# Two-stage moisture uptake with trapped water: the knee and the slow tail

## The model

A polymer slab of thickness $L$ and face area $A$ holds water in two forms. Mobile water, of mass $c(x,t)$ per unit volume, diffuses. Bound (trapped) water, of mass $s(x,t)$ per unit volume, stays in place until it is released. The results below rest on four premises.

1. The slab is homogeneous, keeps its size and temperature, and takes up water through its two faces $x=0$ and $x=L$. Transport is one-dimensional, and $L$ is the full thickness.
2. Mobile water obeys Fick's law with a constant diffusivity $D$.
3. Per unit volume, water binds at the rate $gc$ and is released at the rate $bs$. The rate constants $g$ and $b$ are positive and have the dimension of inverse time. The binding rate does not depend on $s$, so the traps do not run out.
4. The slab is dry at $t=0$. From then on the surrounding humidity holds the mobile concentration at both faces at a constant value $c_0$.

The mass balances of the two forms are

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-gc+bs,\qquad \frac{\partial s}{\partial t}=gc-bs. \tag{1}$$

The mass of water in the slab is $M(t)=A\int_0^L(c+s)\,dx$. Its final value is $M_\infty$, and the fractional uptake is $m(t)=M/M_\infty$.

## Problem 1. Where does the uptake end?

Find $M_\infty$ and the fraction of it that is mobile.

**Solution.** In the steady state both time derivatives in (1) vanish.

> **Predict.** Which of $D$, $g$ and $b$ will appear in the final mass?

The second equation gives $s=(g/b)c$. The exchange terms then cancel in the first, leaving $\partial^2c/\partial x^2=0$. A straight line that equals $c_0$ at both faces is constant, so $c=c_0$ and $s=(g/b)c_0$ throughout the slab. Hence

$$M_\infty=ALc_0\left(1+\frac gb\right)=\frac{ALc_0}{f},\qquad f=\frac{b}{b+g}. \tag{2}$$

The final mass contains the ratio $g/b$ and does not contain $D$. The mobile water weighs $ALc_0$, so $f$ is the mobile fraction at equilibrium and $1-f=g/(b+g)$ is the bound fraction. The definition of $f$ also gives the identity $(1-f)b=fg$, which states that release and binding balance at equilibrium.

## Problem 2. How fast does a slab without traps fill?

Set $g=0$, so that $s$ stays zero, and find $m(t)$.

**Solution.** The deficit $c_0-c$ obeys the diffusion equation, vanishes at both faces, and starts from the uniform value $c_0$. Inside the slab a constant has the Fourier sine series

$$1=\sum_{n\ \mathrm{odd}}\frac{4}{n\pi}\sin\frac{n\pi x}{L}.$$

Every sum over $n$ below runs over the odd positive integers.

> **Predict.** By what factor does the decay rate of a sine mode change when the thickness is doubled?

Two derivatives with respect to $x$ multiply mode $n$ by $-(n\pi/L)^2$. The mode therefore decays as $e^{-k_nt}$, with

$$k_n=n^2\kappa,\qquad \kappa=\frac{\pi^2D}{L^2}.$$

Doubling the thickness divides every rate by four.

The average of $\sin(n\pi x/L)$ across the slab is $2/(n\pi)$ for odd $n$. Multiplying by the Fourier coefficient gives the share of the initial deficit that mode $n$ carries:

$$w_n=\frac{8}{\pi^2n^2}.$$

These weights add up to one because $\sum 1/n^2=\pi^2/8$, and the first is $w_1=$ 0.811. The uptake is

$$m(t)=\Phi(\kappa t),\qquad \Phi(\tau)=1-\sum_n w_ne^{-n^2\tau}. \tag{3}$$

We call an uptake curve *Fickian* if it has the form (3) for some constant diffusivity.

## Problem 3. What do the traps do to one mode?

Restore $g>0$ and find the decay rates that belong to each sine mode.

**Solution.** Expand the deficits of both forms of water inside the slab, measuring each from its equilibrium value:

$$c=c_0\left[1-\sum_n\frac{4}{n\pi}u_n(t)\sin\frac{n\pi x}{L}\right],$$

$$s=c_0\left[\frac gb-\sum_n\frac{4}{n\pi}v_n(t)\sin\frac{n\pi x}{L}\right].$$

A dry start means $u_n(0)=1$ and $v_n(0)=g/b$. No space derivative of $s$ occurs in (1), so $s$ needs no boundary condition. The equations are linear with constant coefficients, and different modes do not mix. Dropping the index $n$, and writing a dot for the time derivative, we have

$$\dot u=-(k+g)u+bv,\qquad \dot v=gu-bv. \tag{4}$$

> **Predict.** Two coupled first-order equations give two decay rates. Can the slower one exceed the release constant $b$?

Try $u$ and $v$ proportional to $e^{-rt}$. A nonzero solution requires $(k+g-r)(b-r)-gb=0$, that is

$$P(r)=r^2-(k+g+b)r+kb=0. \tag{5}$$

The roots are

$$r_\pm=\tfrac12\left[k+g+b\pm\sqrt{(k+g-b)^2+4gb}\right]. \tag{6}$$

The quantity under the root is positive, so the rates are real and distinct. Their sum $k+g+b$ and their product $kb$ are positive, so both rates are positive, and every mode decays towards the state found in Problem 1.

The parabola $P$ is negative between its roots and nowhere else. Substitution gives $P(b)=-gb$ and $P(k)=-gk$, both negative. Thus $b$ and $k$ both lie between $r_-$ and $r_+$: the slow rate is smaller than the release constant and also smaller than the diffusion rate of the mode.

## Problem 4. How is a mode shared between its two rates?

Find $m(t)$ for arbitrary positive $D$, $g$ and $b$. Decide whether the uptake can come to a halt before it is complete.

**Solution.** Averaging the expansions of Problem 3 across the slab gives

$$M_\infty-M=ALc_0\sum_nw_n(u_n+v_n).$$

Division by (2) gives $1-m=\sum_n w_ny_n$, where $y=f(u+v)$ for each mode. At the start $y(0)=f(1+g/b)=1$.

> **Predict.** Add the two equations (4). Which terms cancel, and what is the initial slope of $y$?

The exchange terms cancel, because binding and release move water between the two forms without changing their total. What remains is $\dot y=-fku$, so $\dot y(0)=-fk$.

Write $y$ as a sum of the two exponentials with amplitudes $a_-$ and $a_+$. The initial conditions read $a_-+a_+=1$ and $a_-r_-+a_+r_+=fk$. Solving them gives

$$y=a_-e^{-r_-t}+a_+e^{-r_+t},\qquad a_-=\frac{r_+-fk}{r_+-r_-},\qquad a_+=\frac{fk-r_-}{r_+-r_-}. \tag{7}$$

The full solution of the model is then

$$m(t)=1-\sum_nw_n\,y_n(t), \tag{8}$$

with $y_n$ given by (6) and (7) at $k=k_n$.

To find the signs of the amplitudes, evaluate the parabola (5) at $r=fk$. With $f(g+b)=b$,

$$P(fk)=f^2k^2-fk^2-bk+kb=-f(1-f)k^2<0.$$

So $r_-<fk<r_+$, and both amplitudes are positive. Each $y_n$ therefore falls steadily from 1 towards 0, and $1-m$ is a sum of decaying exponentials with positive coefficients. For $t>0$ it follows that $\dot m>0$ and $\ddot m<0$. The uptake neither halts nor speeds up again, and any levelling on the way is a fall of the slope to a smaller positive value.

## Problem 5. What happens when exchange is slow?

Define the ratio of the exchange rate to the diffusion rate,

$$\varepsilon=\frac{b+g}{\kappa}=\frac{(b+g)L^2}{\pi^2D}.$$

Simplify (8) for $\varepsilon\ll1$ at fixed $f$, which means that both $g$ and $b$ are much smaller than $\pi^2D/L^2$.

**Solution.** Every mode has $k\ge\kappa$, so $g/k$ and $b/k$ are at most $\varepsilon$ for all modes at once.

> **Predict.** In this limit the traps fill after the mobile water has spread through the slab. Will they approach equilibrium at the rate $g$, $b$ or $b+g$?

The square root in (6) equals $k+g-b$ plus a term of order $gb/k$. This gives $r_+$, and the product $r_+r_-=kb$ then gives $r_-$:

$$r_+\approx k+g,\qquad r_-=\frac{kb}{r_+}\approx b\left(1-\frac gk\right).$$

To leading order $r_+=k$ and $r_-=b$, and (7) gives $a_+=f$ and $a_-=1-f$. Each mode becomes

$$y_n\approx fe^{-k_nt}+(1-f)e^{-bt}.$$

The amplitudes and the rates used here have relative errors of order $\varepsilon$ at most. A small relative change $\delta$ in a rate changes $e^{-rt}$ by about $\delta\,rt\,e^{-rt}$, and $rt\,e^{-rt}$ does not exceed $1/e$. The error in $y_n$ is therefore of order $\varepsilon$ at all times.

The second term of $y_n$ is the same for every mode. Since the weights add up to one, (8) becomes

$$m(t)\approx f\,\Phi(\kappa t)+(1-f)\left(1-e^{-bt}\right), \tag{9}$$

again with an error of order $\varepsilon$.

> **Predict.** What value does (9) take when $t$ is long compared with $1/\kappa$ but short compared with $1/b$?

Such times exist because $b/\kappa=f\varepsilon\ll1$. The curve has three parts.

- **First stage, $t$ up to a few times $1/\kappa$.** The second term is smaller than $bt$, which is small here, so $m\approx f\,\Phi(\kappa t)$. The mobile water fills the slab with the diffusivity $D$.
- **Levelling, $1/\kappa\ll t\ll1/b$.** Now $\Phi\approx1$ while the traps are still nearly empty, so $m\approx f=b/(b+g)$.
- **Tail, $t\gg1/\kappa$.** With $\Phi\approx1$ and no restriction on $bt$,

$$\frac{M}{M_\infty}\approx1-\frac{g}{b+g}\,e^{-bt}. \tag{10}$$

The rate of the tail is the release constant $b$. The same answer follows directly from (1): once $c=c_0$ everywhere, the bound water obeys $\dot s=gc_0-bs$, whose solution from a dry start is $s=(g/b)c_0(1-e^{-bt})$. Binding supplies a constant source, and release is the term that grows until it balances that source.

By (10), a plot of $\ln(1-m)$ against $t$ is a straight line in the tail, with slope $-b$ and intercept $\ln(1-f)$. Neither $D$ nor $L$ enters this line.

## Problem 6. Where is the knee?

For slow exchange, define the knee time $t_{\mathrm k}$ as the time at which the slope of the first term of (9) has fallen to that of the second. Find $t_{\mathrm k}$, and show that the height of the knee tends to $f$ as $\varepsilon\to0$.

**Solution.** Since $w_nk_n=8D/L^2$ for every mode, the first term has the slope $f(8D/L^2)\sum_ne^{-n^2\kappa t}$. The second has the slope $(1-f)be^{-bt}=fge^{-bt}$.

> **Predict.** One slope decays much faster than the other. Will $t_{\mathrm k}$ depend on $g$ through a power or through a logarithm?

Keep the mode $n=1$ and equate the slopes:

$$\frac{8D}{L^2}e^{-\kappa t_{\mathrm k}}=ge^{-bt_{\mathrm k}}.$$

Taking logarithms gives

$$t_{\mathrm k}=\frac{\ln\Lambda}{\kappa-b},\qquad \Lambda=\frac{8D}{gL^2}=\frac{8}{\pi^2(1-f)\,\varepsilon}. \tag{11}$$

As $\varepsilon\to0$, the product $\kappa t_{\mathrm k}\approx\ln\Lambda$ grows without bound. The slope of the next mode, $n=3$, is smaller than that of the first by the factor $e^{-8\kappa t_{\mathrm k}}\approx\Lambda^{-8}$, which justifies keeping one mode.

In the same limit $bt_{\mathrm k}\approx f\varepsilon\ln\Lambda$ tends to zero, because $\varepsilon$ shrinks faster than the logarithm grows. Thus $\Phi(\kappa t_{\mathrm k})\to1$ and $e^{-bt_{\mathrm k}}\to1$, and (9) gives $m(t_{\mathrm k})\to f$. Within the slow-exchange range, a thicker slab has a later knee at nearly the same height, followed by the same tail.

## Problem 7. What happens when exchange is fast?

Find the limit of (8) for $\varepsilon\to\infty$ at fixed $f$ and $\kappa$.

**Solution.** Take one mode, for which now $k\ll b+g$.

> **Predict.** Do both exponentials in (7) keep a finite amplitude? Is the uptake faster or slower than in a slab without traps?

Problem 4 showed that $0<r_-<fk$. The sum of the roots is $k+g+b$, so $r_+/(b+g)\to1$. Their product then gives

$$r_-=\frac{kb}{r_+}\to\frac{kb}{b+g}=fk.$$

In (7) the numerator of $a_+$ tends to zero while its denominator grows. Hence $a_+\to0$, $a_-\to1$ and $y_n\to e^{-fk_nt}$.

At any finite $\varepsilon$ there are high modes with $k_n>b+g$. However, each $y_n$ lies between 0 and 1, and the total weight of the modes beyond a chosen index can be made as small as we please. The limit may therefore be taken term by term:

$$m(t)\to\Phi(f\kappa t)=\Phi\!\left(\frac{\pi^2D_{\mathrm{eff}}\,t}{L^2}\right),\qquad D_{\mathrm{eff}}=\frac{b}{b+g}\,D. \tag{12}$$

The uptake is Fickian, has a single stage, and is slower than in Problem 2 by the factor $f$.

The same diffusivity follows from (1) if the two forms are in local equilibrium, $s=(g/b)c$. The total concentration is then $C=c+s=c/f$, and the sum of the two equations gives

$$\frac{\partial C}{\partial t}=D\frac{\partial^2c}{\partial x^2}=fD\frac{\partial^2C}{\partial x^2}.$$

All the water counts in the stored mass, but the mobile fraction $f$ carries the whole flux.

## Problem 8. What connects the two limits?

Define the mean uptake time as $\bar t=\int_0^\infty(1-m)\,dt$. Find it for arbitrary $\varepsilon$, and find the thickness at which diffusion and exchange contribute equally to it.

**Solution.** Both rates in $y$ are roots of (5), so $y$ obeys

$$\ddot y+(k+g+b)\dot y+kb\,y=0.$$

Integrate this from $0$ to $\infty$, using $y(0)=1$, $\dot y(0)=-fk$ and the decay of $y$ and $\dot y$ at long times:

$$fk-(k+g+b)+kb\int_0^\infty y\,dt=0,\qquad\text{so}\qquad\int_0^\infty y\,dt=\frac{1-f}{b}+\frac{1}{fk}.$$

> **Predict.** After the sum over modes, which of these two terms will depend on the thickness?

The first is the same for all modes and passes through the sum unchanged. For the second, $\sum1/n^4=\pi^4/96$ gives $\sum_nw_n/k_n=L^2/(12D)$. Therefore

$$\bar t=\frac{1-f}{b}+\frac{L^2}{12D_{\mathrm{eff}}}. \tag{13}$$

The first term is the mean time of the tail (10), and the second is the mean time of the Fickian curve (12). They add for every value of $\varepsilon$. The ratio of the second to the first is

$$\frac{\pi^2\varepsilon}{12(1-f)}=\left(\frac{L}{L_\times}\right)^2,\qquad L_\times=\frac{\sqrt{12Dg}}{b+g}. \tag{14}$$

The two contributions are equal at $L=L_\times$. Because $\varepsilon$ grows as $L^2$, one set of constants $D$, $g$ and $b$ gives two-stage uptake in a sufficiently thin slab and Fickian uptake in a sufficiently thick one.

## Problem 9. A moulding compound at 85 °C and 85 % RH

A dry plate of epoxy moulding compound, 0.5 mm thick, is exposed on both faces to 85 °C and a relative humidity (RH) of $\phi=$ 85 % for six weeks. Treat it as a model compound that obeys the four premises, with the assumed boundary law $c_0=S\phi$. The following parameters are assumed for this temperature, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Diffusivity $D$ | 4 × 10⁻¹² m²/s |
| Binding constant $g$ | 5 × 10⁻⁷ s⁻¹ |
| Release constant $b$ | 10⁻⁶ s⁻¹ |
| Mobile concentration at saturated humidity, $S$ | 4 kg/m³ |
| Dry density $\rho$ | 2000 kg/m³ |

(a) Decide which limit applies. (b) Find the knee and the final mass gain, expressed as $W=M/(\rho AL)$. (c) Tabulate the uptake. (d) Find when $m$ reaches $m_*=$ 0.95.

**Solution.** (a) The diffusion time is $1/\kappa=$ 1.76 h and the release time is $1/b=$ 11.6 days. The ratio of rates is $\varepsilon=$ 0.0095, so exchange is slow and (9) applies.

(b) The boundary concentration is $c_0=$ 3.4 kg/m³, and the mobile fraction is $f=$ 0.667. The mass gain first levels near $c_0/\rho=$ 0.170 % and ends at $W_\infty=c_0/(f\rho)=$ 0.255 %. Equation (11) puts the knee at 9.82 h, where the full solution (8) gives $m=$ 0.673.

> **Predict.** Which is larger: the gain from the knee to the end of the first day, or the gain from the end of the first day to the end of the sixth week?

(c) To evaluate (8), take the first 20 odd modes from (7). Give the remaining modes their large-$k$ limit $(1-f)e^{-bt}$, found in Problem 5.

| Time (h) | $m$ from (8) | $m$ from (9) | $W$ from (8) (%) |
|---|---|---|---|
| 1 | 0.360 | 0.361 | 0.092 |
| 4 | 0.613 | 0.616 | 0.156 |
| 12 | 0.677 | 0.680 | 0.173 |
| 24 | 0.691 | 0.694 | 0.176 |
| 168 | 0.816 | 0.818 | 0.208 |
| 336 | 0.899 | 0.901 | 0.229 |
| 672 | 0.970 | 0.970 | 0.247 |
| 1008 | 0.991 | 0.991 | 0.253 |

At these times the largest difference between (8) and (9) is 0.0034, which is less than $\varepsilon$. From the knee to the end of the first day, $m$ rises by 0.018. From then to the end of the sixth week it rises by the larger amount 0.30. Taking the one-day mass for the saturated mass would miss 31 % of $M_\infty$.

(d) The value $m_*$ lies above the knee, so we invert the tail (10):

$$t_*=\frac1b\ln\frac{1-f}{1-m_*}.$$

This gives 22.0 days, against 22.1 days from solving (8) numerically. The fast-exchange formula (12), whose condition $\varepsilon\gg1$ this plate violates, would give $\ln[w_1/(1-m_*)]/(f\kappa)=$ 7.35 h from its first mode.

## Problem 10. What do three weighings of the plate reveal?

(a) Take the mass gains $W_1$, $W_2$ and $W_3$ that (8) gives for the plate of Problem 9 after two, four and six weeks. Treat them as readings, and recover $W_\infty$, $b$ and $g$ from the tail formula. (b) Decide whether the same tail describes a block of the model compound that is 5 mm thick.

**Solution.** (a) The readings are 0.22930 %, 0.24731 % and 0.25270 %. The first is taken at $t_1=$ two weeks, and the spacing $\Delta t$ is also two weeks.

> **Predict.** Which combination of the three readings removes both $W_\infty$ and $f$?

By (10), $W_\infty-W=W_\infty(1-f)e^{-bt}$. Differences of readings remove the constant term, and the ratio of two differences removes the prefactor:

$$q=\frac{W_3-W_2}{W_2-W_1}=e^{-b\Delta t},\qquad b=-\frac{\ln q}{\Delta t}.$$

Each later interval adds $q$ times the gain of the one before. Summing this geometric series, and then extrapolating the tail back to $t=0$, gives

$$W_\infty=W_3+(W_3-W_2)\frac{q}{1-q},\qquad 1-f=\left(1-\frac{W_1}{W_\infty}\right)e^{bt_1},\qquad g=b\,\frac{1-f}{f}.$$

The readings give $q=$ 0.299, and from it $W_\infty=$ 0.255 %, $b=$ 9.97 × 10⁻⁷ s⁻¹, $f=$ 0.663 and $g=$ 5.07 × 10⁻⁷ s⁻¹. Each of these four values lies within 2 % of its value in Problem 9. The recovered $b$ is below the assumed one, in agreement with $r_-<b$ from Problem 3.

> **Predict.** The tail (10) contains no thickness. May it therefore be carried over to the thick block?

(b) Its condition $\varepsilon\ll1$ does contain the thickness. For the model compound, (14) gives $L_\times=$ 3.27 mm. The plate is thinner than this: its mean uptake time (13) consists of 92.6 h from exchange and 2.17 h from diffusion.

The block is thicker than $L_\times$. Its exchange term is unchanged, but its diffusion term is 217 h, and $\varepsilon=$ 0.95. Neither limit applies, so the block needs the full solution (8). After one week at 85 °C and 85 % RH, that solution gives $m=$ 0.497 for the block and $m=$ 0.816 for the plate, while the tail (10) gives 0.818 for both. The tail describes the plate over the weeks that follow its knee, and it overestimates the one-week uptake of the block.

The levelling near $m=f$ fades as the slab thickens. The figure shows the full solution (8) on a logarithmic time axis for thicknesses of 0.5 mm, 1.5 mm and 5 mm, with $D$, $g$ and $b$ from Problem 9, together with the tail (10). The plate follows the tail from its knee at 9.82 h onward and the intermediate slab approaches it later, while the block rises in a single stage and stays below it.

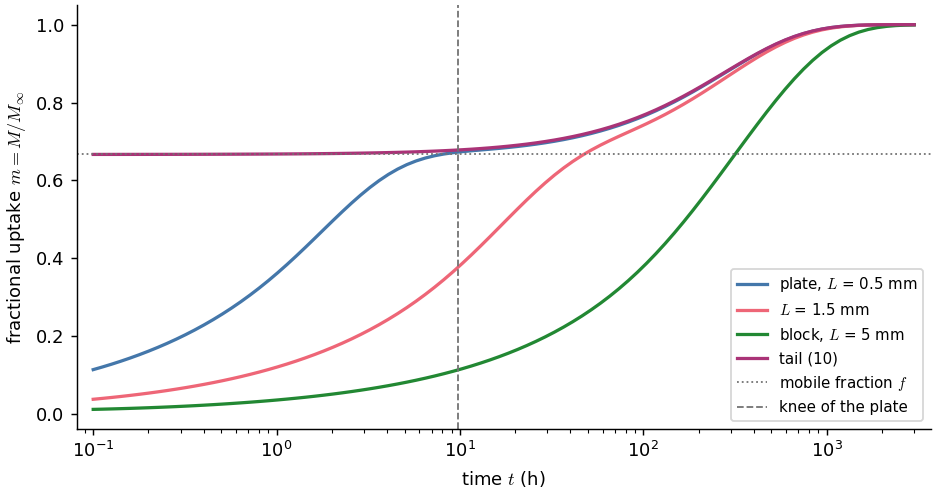

